Response of radiosity iteration counts to sticking, depth, mesh and tolerance

Premises

A fixed surface is divided into elements of area Aᵢ, each with a uniform incident flux Γᵢ. Particles fly without collisions. At each impact they stick with one probability s, 0 < s < 1, or are re-emitted by the cosine law. The view factor Fᵢⱼ ≥ 0 is the fraction of the particles leaving i that strike j. It obeys reciprocity, AᵢFᵢⱼ = AⱼFⱼᵢ, and Σⱼ Fᵢⱼ ≤ 1; the remainder escapes. With a direct flux Dᵢ from the source, the steady balance is

AᵢΓᵢ = AᵢDᵢ + (1 − s) Σⱼ AⱼFⱼᵢΓⱼ.

For xᵢ = Γᵢ√Aᵢ and bᵢ = Dᵢ√Aᵢ it becomes

Mx = b,  M = I − (1 − s)S,  Sᵢⱼ = Fᵢⱼ√(Aᵢ/Aⱼ).  (1)

A re-emission sweep replaces x by b + (1 − s)Sx. A sweep and a conjugate-gradient (CG) step each take one product with S. Arithmetic is taken to be free of rounding. The error e of an iterate is measured by ‖e‖ = √(eᵀMe) and is to fall to a fraction ε < 1 of its initial value.

Result

Let ρ > 0 be the largest absolute eigenvalue of S, and put g = (1 − s)ρ. Then ρ ≤ 1, M is symmetric, and its eigenvalues lie in [1 − g, 1 + g], which is contained in [s, 2 − s]. The condition number κ, the ratio of the largest to the smallest eigenvalue, obeys

κ ≤ (1 + g)/(1 − g) ≤ (2 − s)/s.  (2)

For any source, a number of steps not less than

n_sw = ln(1/ε)/ln(1/g) for sweeps,
n_cg = arcosh(1/ε)/arcosh(1/g) for CG  (3)

is sufficient. Both counts increase with g, and so does the ratio n_sw/n_cg. As the loss per bounce δ = 1 − g = s + (1 − s)(1 − ρ) tends to zero,

n_sw ≈ ln(1/ε)/δ,  n_cg ≈ arcosh(1/ε)/√(2δ).  (4)

Setting ρ = 1 gives δ = s and counts that suffice in every geometry, of order 1/s for sweeps and 1/√s for CG.

Question

Titanium deposition is modelled with an assumed sticking probability s = 0.95 in an assumed geometry: an infinitely long slot between two parallel walls, open at top and bottom. Lengths are in units of the slot width. The assumed depth is a = 5, the elements are strips of height h = 0.5, and ε = 10⁻⁶. All numbers below belong to this model.

For this slot the first inequality in (2) is an equality, and on any mesh

(√(a² + 1) − 1)/a ≤ ρ ≤ a/√(a² + 4).  (5)

In which direction, and by how much, do κ and the two counts move when

(a) s is lowered to an assumed 0.01;
(b) the slot is deepened to a = 25 at fixed h;
(c) every strip is halved;
(d) ε is replaced by ε²?

Answer by reasoning

(a) Lower sticking leaves ρ unchanged and raises g. Hence κ and both counts rise, the sweep count by the larger factor. By (5), 1 − ρ is at least 0.0715, which exceeds the new s, so escape contributes more to δ than sticking does. The two ends of (5) place n_sw between 66.2 and 164, and n_cg between 21.7 and 34.9.

(b) A deeper slot admits every flux pattern of the shallower one, so ρ cannot fall, and neither can κ or the counts. At s = 0.95, however, g cannot exceed 0.0500. This caps κ at 1.105, n_sw at 4.61 and n_cg at 3.93, whatever the depth. At the low sticking of (a), a reduction of escape acts directly on δ, and (4) predicts that n_sw grows as 1/δ and n_cg as 1/√δ.

(c) The finer mesh admits every pattern of the coarser one, so again ρ cannot fall. Since (5) does not contain h, the brackets in (a) and the caps in (b) survive any refinement. The number of nonzero entries in S, and with it the number of multiplications per product, is quadrupled.

(d) The matrix and κ are unchanged. By (3), n_sw doubles. The count n_cg grows by less than a factor of 2, because cosh(2 arcosh(1/ε)) = 2/ε² − 1 exceeds 1/ε².

Answer by calculation

The table follows from diagonalising the slot matrix, given in (6) below, and applying (2) and (3). The counts are shown before rounding up.

Case | ρ | κ | n_sw | n_cg
start | 0.8476 | 1.089 | 4.37 | 3.76
(a) | 0.8476 | 11.43 | 78.8 | 23.8
(b) | 0.9833 | 1.103 | 4.59 | 3.92
(a) and (b) | 0.9833 | 74.38 | 513.8 | 62.3
(c) | 0.8493 | 1.089 | 4.37 | 3.77
(a) and (c) | 0.8493 | 11.56 | 79.7 | 23.9
(d) | 0.8476 | 1.089 | 8.74 | 7.35

At the start, 5 sweeps or 4 CG steps suffice, so CG lowers the guaranteed count by one step.

Change (a) multiplies n_sw by 18.0 and n_cg by 6.32. Their ratio rises from 1.16 to 3.31. The geometry-free bounds at this sticking are larger: 199 for κ, 1375 for n_sw and 102 for n_cg.

Change (b) at s = 0.95 adds 4.9 % to n_sw and 4.0 % to n_cg, and leaves the whole-number counts as they were. At s = 0.01 the same change lowers δ from 0.161 to 0.0265. Equation (4) then predicts factors of 6.06 for sweeps and 2.46 for CG; equation (3) gives 6.52 and 2.62.

Change (c) raises ρ by 0.0017. At s = 0.01 this adds 1.1 % to n_sw and 0.61 % to n_cg, so the extra work comes mainly from the larger matrix.

Change (d) multiplies n_sw by 2 and n_cg by 1.95, independently of g.

Changes (a) and (b) act together through the loss per bounce δ, as the plot of the counts (3) against s shows for the starting slot (a = 5), the deep slot (a = 25) and the geometry-free case ρ = 1, with h = 0.5 and ε = 10⁻⁶ held fixed. As s falls, the geometry-free counts keep growing, as 1/s for sweeps and 1/√s for CG, whereas the slot counts level off once s is well below 1 − ρ, which is 0.152 for the starting slot and 0.0167 for the deep one. Depth therefore matters little at high sticking, while at low sticking it sets the level of the plateau.

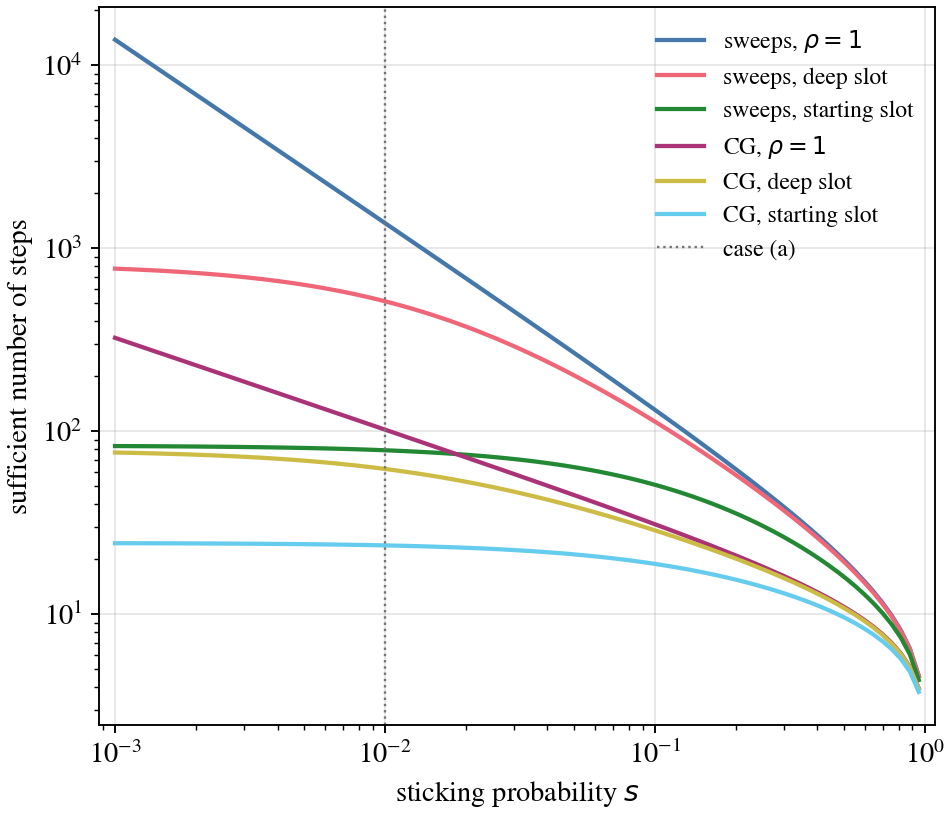

Proof

Spectrum. Reciprocity makes Sᵢⱼ = AᵢFᵢⱼ/√(AᵢAⱼ) symmetric. S is similar to F, so the two share their eigenvalues μ, which are real. Let Fv = μv, and let vᵢ be the component of largest magnitude. Then |μ||vᵢ| ≤ Σⱼ Fᵢⱼ|vⱼ| ≤ |vᵢ| Σⱼ Fᵢⱼ. Thus ρ is at most the largest row sum, which is at most 1. The eigenvalues of M are 1 − (1 − s)μ, so M is positive definite and (2) follows.

Sweeps. Each sweep multiplies the error by (1 − s)S. This matrix has the same eigenvectors as M, so after k sweeps ‖eₖ‖ ≤ gᵏ‖e₀‖, with equality for an eigenvector with |μ| = ρ. Setting gᵏ = ε gives n_sw.

Conjugate gradients. For a symmetric positive definite M, the CG minimisation theorem states that step k minimises ‖p(M)e₀‖ over polynomials p of degree at most k with p(0) = 1. Choose

p(λ) = Tₖ((1 − λ)/g)/Tₖ(1/g),

where Tₖ is the Chebyshev polynomial. On the spectrum of M the numerator has magnitude at most 1. With cosh θ = 1/g the denominator is cosh kθ, so ‖eₖ‖ ≤ ‖e₀‖/cosh kθ. Setting cosh kθ = 1/ε gives n_cg.

At fixed ε, the ratio n_cg/n_sw is proportional to (ln cosh θ)/θ. This is the mean of the increasing function tanh over (0, θ), so it falls as g rises and θ falls. For small δ, ln(1/g) ≈ δ and δ = 1 − 1/cosh θ ≈ θ²/2, which gives (4).

Slot. In the cross-section, the cosine law sends a fraction ½ d(sin φ) into the angle dφ about the direction φ from the normal. At a height offset u on the opposite wall, sin φ = u/√(1 + u²), so the fraction per unit height is K(u) = ½(1 + u²)^(−3/2). This is the second derivative of ½√(1 + u²). Integrating over the receiving strip and averaging over the emitting one gives, with m = i − j,

Bᵢⱼ = [√(1 + (m + 1)²h²) − 2√(1 + m²h²) + √(1 + (m − 1)²h²)]/(2h).  (6)

S has zero diagonal blocks and B in both off-diagonal blocks. Each eigenvector v of B yields eigenvectors (v, v) and (v, −v) of S with opposite eigenvalues. Both ρ and −ρ therefore occur, and κ = (1 + g)/(1 − g).

By the Rayleigh principle, ρ is the maximum of

2∫∫ f₁(z)K(z − z′)f₂(z′) dz dz′ / ∫(f₁² + f₂²) dz

over patterns f₁ and f₂ on the two walls that are constant on each strip. Halving the strips, or deepening the slot with the old patterns continued by zero, enlarges this set. That proves the signs in (b) and (c).

The pattern f₁ = f₂ = 1 gives the lower bound in (5). Each row sum is a strip average of ∫K(z − z′) dz′ over the opposite wall. This integral peaks at mid-depth with the value a/√(a² + 4), which gives the upper bound. Both bounds tend to 1 as a → ∞, so no interval narrower than [s, 2 − s] holds for all geometries.